**Curved-wave backscattering by a copper neighbour at two distances**

**Problem**

A polycrystalline copper wiring film has randomly oriented grains. K-shell absorption in one copper atom launches a photoelectron of wavenumber k = 6 Å⁻¹, which is scattered back by one copper neighbour. Consider two given Cu–Cu distances, R₁ = 2.55 Å and R₂ = 3.61 Å. The neighbour is represented by a model scatterer with these assumed phase shifts, the same at both distances:

δ₀ = 2.4 rad, δ₁ = 0.1 rad, δ₂ = 2.3 rad, δ₃ = 0.6 rad, δ₄ = 0.25 rad, δ₅ = 0.1 rad, and δ_l = 0 for l > 5.

(a) Derive the polarisation-averaged backscattering amplitude f_eff(k,R) for a spherical wave.

(b) Find the phase that the curvature of the wave adds to each partial wave, to first order in 1/(kR) and in full.

(c) Evaluate f_eff at both distances and compare it with the plane-wave amplitude.

(d) The scattering phase found at R₂ is used to analyse the signal of the pair at R₁. Find the resulting errors in distance and in neighbour number at this k.

**Premises and conventions**

The atomic potentials are spherical and do not overlap, and the potential between them is constant. The atoms are at rest, k is real, and the electron is scattered once by the neighbour. The initial state is an s state and the transition is a dipole transition, so the photoelectron starts as a p wave.

The time factor is exp(−iωt). The outgoing spherical Hankel function is h_l = j_l + i n_l, with n₀(x) = −cos x / x. Phases are in radians, and x stands for kR.

**Solution**

**(a) The amplitude**

*Scattered wave of a point source.* Let ρ and ρ′ be the positions of the field point and of the source, measured from the neighbour, and let γ be the angle between them. With d = |ρ − ρ′|, the free outgoing wave has the expansion

exp(ikd)/d = ik Σ_l (2l+1) j_l(kρ_<) h_l(kρ_>) P_l(cos γ),

where ρ_< and ρ_> are the smaller and the larger of ρ and ρ′. Outside the neighbour's potential, each incident j_l is replaced by

exp(iδ_l)(cos δ_l j_l − sin δ_l n_l) = j_l + i t_l h_l, with t_l = exp(iδ_l) sin δ_l.

When both points lie outside the neighbour, the scattered part is therefore

S = −k Σ_l (2l+1) t_l h_l(kρ) h_l(kρ′) P_l(cos γ).

*Selecting the p waves.* Near the absorber, a regular wave with l = 1 is linear in position, and its coefficient is fixed by the gradient at the absorber's centre. The p wave that leaves is selected by the gradient ∇′ with respect to the source point, and the p wave that returns by the gradient ∇ with respect to the field point. Averaging over polarisation takes one third of the trace, so the quantity needed is T = ∇·∇′S with both points at the absorber, where ρ = ρ′ = R.

The radial derivatives give k²[h_l′(x)]² for each l. For the tangential derivatives, let u and u′ be small angular displacements of the two points. Since P_l has slope l(l+1)/2 at argument 1,

P_l(cos γ) ≈ 1 − l(l+1)|u − u′|²/4.

The two tangential directions together then contribute l(l+1)h_l²/R². Hence

T = −k³ Σ_l (2l+1) t_l { [h_l′(x)]² + l(l+1) h_l(x)²/x² }.

*Removing the derivative.* The recurrences

(2l+1) h_l′ = l h_(l−1) − (l+1) h_(l+1)

(2l+1) h_l/x = h_(l−1) + h_(l+1)

are inserted. The cross terms in h_(l−1)h_(l+1) cancel, which leaves

T = −k³ Σ_l t_l [(l+1) h_(l+1)² + l h_(l−1)²].

*Separating the spherical wave.* Define the curvature factor

c_l(x) = i^(l+1) x exp(−ix) h_l(x).

It tends to 1 for large x at fixed l. Both h_(l+1)² and h_(l−1)² then carry the factor (−1)^l exp(2ix)/x², so that

T = −k² exp(2ikR) f_eff / R²,

**f_eff(k,R) = (1/k) Σ_l (−1)^l t_l [(l+1) c_(l+1)² + l c_(l−1)²].**

The second term is absent for l = 0. The sum is dimensionless, so 1/k gives f_eff the unit Å.

*Connection with the absorption signal.* The absorption is proportional to the imaginary part of the outgoing response, projected on the p waves. For the free wave, ∇·∇′ acting on sin(kd)/d gives k³ as d → 0. The relative change of absorption per neighbour would therefore be Im T/k³ if the absorber had no potential of its own.

The absorber's potential, with p-wave phase shift δ_c, replaces j₁ by the real regular solution in both the free and the scattered response. It also multiplies the scattered part by exp(iδ_c) on the way out and again on the way back. With φ = arg f_eff,

χ = −[|f_eff|/(kR²)] sin(2kR + 2δ_c + φ).

**(b) Phase of each partial wave**

The Hankel recurrence becomes

c_(l+1) = i(2l+1)c_l/x + c_(l−1), with c₀ = 1 and c₁ = 1 + i/x.

By induction, c_l = 1 + i l(l+1)/(2x) + O(1/x²). Now write the bracket in f_eff as (2l+1)w_l, where

w_l = [(l+1)c_(l+1)² + l c_(l−1)²]/(2l+1).

The coefficient of i/x in w_l is

[(l+1)²(l+2) + l²(l−1)]/(2l+1) = l(l+1) + 2.

The added phase β_l = arg w_l is thus [l(l+1)+2]/(kR) to first order.

The two distances correspond to

kR₁ = (6 Å⁻¹)(2.55 Å) = 15.30

kR₂ = (6 Å⁻¹)(3.61 Å) = 21.66.

The recurrence then gives the following values, with phases in radians.

| l | first order, R₁ | β_l, R₁ | first order, R₂ | β_l, R₂ |
|---|---|---|---|---|
| 0 | 0.131 | 0.131 | 0.092 | 0.092 |
| 1 | 0.261 | 0.263 | 0.185 | 0.185 |
| 2 | 0.523 | 0.530 | 0.369 | 0.372 |
| 3 | 0.915 | 0.931 | 0.646 | 0.652 |
| 4 | 1.438 | 1.471 | 1.016 | 1.026 |
| 5 | 2.092 | 2.153 | 1.477 | 1.497 |

Between R₁ and R₂ the added phase falls by 0.038 rad for l = 0 and by 0.656 rad for l = 5. The partial waves therefore interfere differently at the two distances, and both the modulus and the phase of their sum can change.

**(c) The amplitudes**

For fixed phase shifts, letting R → ∞ makes every w_l equal to 1. This gives the plane-wave amplitude

f_pw = (1/k) Σ_l (−1)^l (2l+1) t_l.

The curved-wave amplitude has the same sum with w_l inside:

f_eff = (1/k)[t₀w₀ − 3t₁w₁ + 5t₂w₂ − 7t₃w₃ + 9t₄w₄ − 11t₅w₅].

The assumed phase shifts and 1/k = 0.167 Å give the values below. The last column is the phase of each amplitude relative to f_pw, taken as the principal value of the argument of their ratio.

| Amplitude | Real part (Å) | Imaginary part (Å) | Modulus (Å) | Relative phase (rad) |
|---|---|---|---|---|
| f_eff at R₁ | −0.690 | −0.172 | 0.711 | 0.498 |
| f_eff at R₂ | −0.776 | −0.104 | 0.783 | 0.387 |
| f_pw | −0.913 | 0.236 | 0.943 | 0 |

For this model scatterer, curvature lowers the modulus at both distances, and more so at the shorter one.

The signal amplitude per neighbour is |f_eff|/(kR²). At R₁ it is

(0.711 Å)/[(6 Å⁻¹)(2.55 Å)²] = 0.0182,

and at R₂ it is

(0.783 Å)/[(6 Å⁻¹)(3.61 Å)²] = 0.0100.

The units cancel, as they must for the relative change χ.

**(d) Transfer from R₂ to R₁**

Let φ₁ and φ₂ be the phases of f_eff at R₁ and R₂. The central phase 2δ_c is the same for both pairs and cancels. An analysis that uses φ₂ for the pair at R₁ assigns it a distance R′ such that

2kR′ + φ₂ = 2kR₁ + φ₁.

On the branch nearest to R₁, the error is

R′ − R₁ = (φ₁ − φ₂)/(2k).

The phase difference is φ₁ − φ₂ = 0.111 rad, so

R′ − R₁ = (0.111 rad)/[2(6 Å⁻¹)] = 0.00925 Å.

The sign is positive, so the distance comes out too long. The term 2/(kR), which is common to all partial waves, contributes to first order

2/(kR₁) − 2/(kR₂) = 0.038 rad

to φ₁ − φ₂. This is less than the full difference, so correcting for the common term alone does not remove the error.

The phase of f_eff relative to f_pw falls more steeply with distance than the common term 2/(kR). Both are plotted against R at k = 6 Å⁻¹, with the assumed phase shifts δ_l held fixed and the two given distances marked.

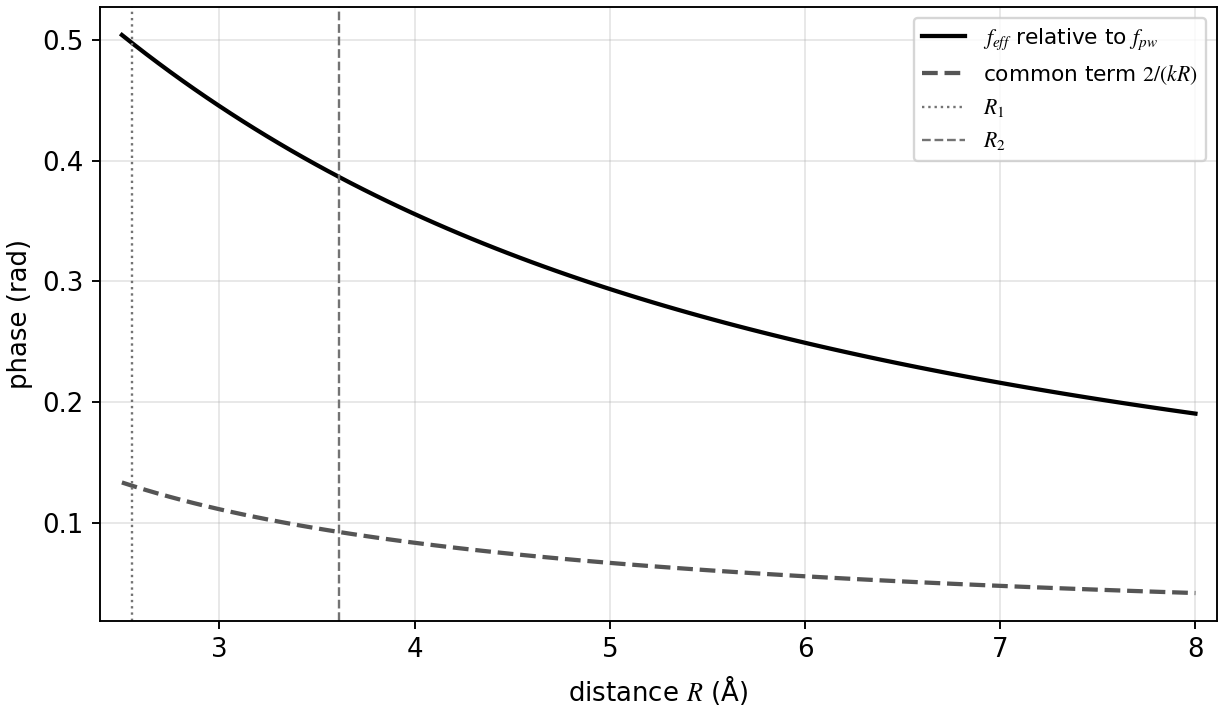

If the modulus at R₂ is also transferred, and the distance in the factor 1/R² is kept at R₁, the apparent neighbour number N′ follows from N′|f_eff(k,R₂)| = N|f_eff(k,R₁)|:

N′/N = (0.711 Å)/(0.783 Å) = 0.908.

The neighbour number comes out too small.

**Result**

At k = 6 Å⁻¹, transferring the scattering phase of this model from 3.61 Å to 2.55 Å changes the inferred distance by 0.00925 Å. Transferring the modulus multiplies the inferred neighbour number by 0.908. Both errors arise with identical phase shifts δ_l at the two distances, so they come from the curvature factors c_l(kR) alone.